# Choose an aperture for the $M=\pm1$ light

Isolated H₂ molecules in rotational state $J=2$ decay to $J=0$ by emitting 28 µm quadrupole photons. A detector on the $+z$ axis, blind to polarization, must receive at least 70% of its light from the $M=\pm1$ states when all five $M$ states are equally populated. Three circular apertures are available, with edges at $\cos\theta=0.95$, $0.90$ and $0.80$. Which is the widest that qualifies?

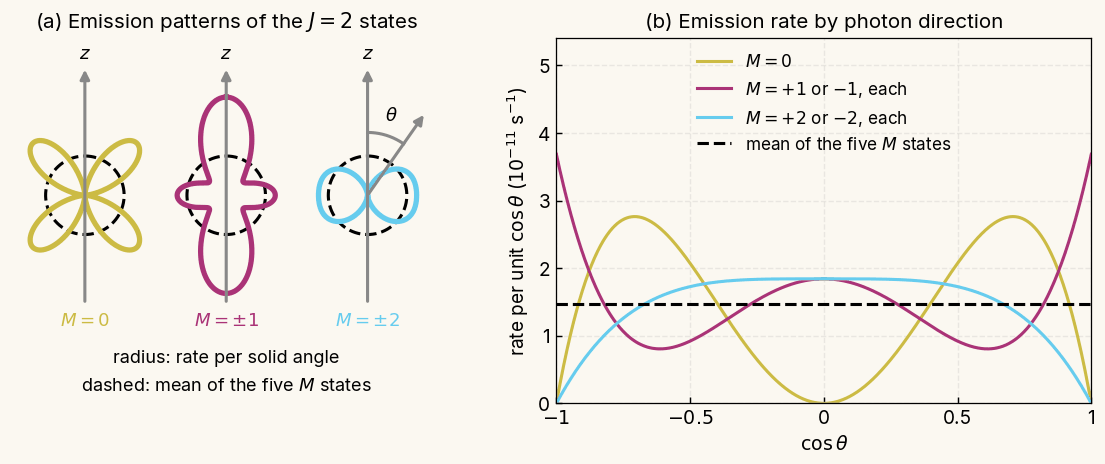

## Purity from areas

At the right edge of panel (b), only the magenta curve is above zero. A photon travelling along $z$ carries $\pm\hbar$ of angular momentum about that axis, and the final state $J=0$ carries none, so only $M=\pm1$ can supply it.

An aperture also admits directions off the axis. Since the horizontal axis is $\cos\theta$, the light it collects from each state is the area under that state's curve, from the aperture's edge to 1. The dashed mean gives the total for all five states at once:

$$
\text{purity}=\frac{2\times\text{mean magenta height}}{5\times\text{dashed height}} .
$$

Read the magenta curve at 0.90 and at 1. Its mean height between them is about 2.9, slightly below the midpoint of your two readings because the curve bends upward. With the dashed line near 1.5, the purity is $5.8/7.5\approx77\%$.

Extending the strip to 0.80 brings in the low part of the magenta curve. The mean height falls to about 2.3 and the purity to $4.6/7.5\approx61\%$.

## Choice and cost

Take the aperture at $\cos\theta=0.90$, a half-angle of 26°. It passes with a margin of about 7 percentage points; the widest one fails by about 9.

The calculated rates also set the sample size. Each molecule sends on average $1.5\times10^{-11}\times0.10=1.5\times10^{-12}$ photons per second into this aperture. One photon per second therefore takes about $7\times10^{11}$ molecules in $J=2$.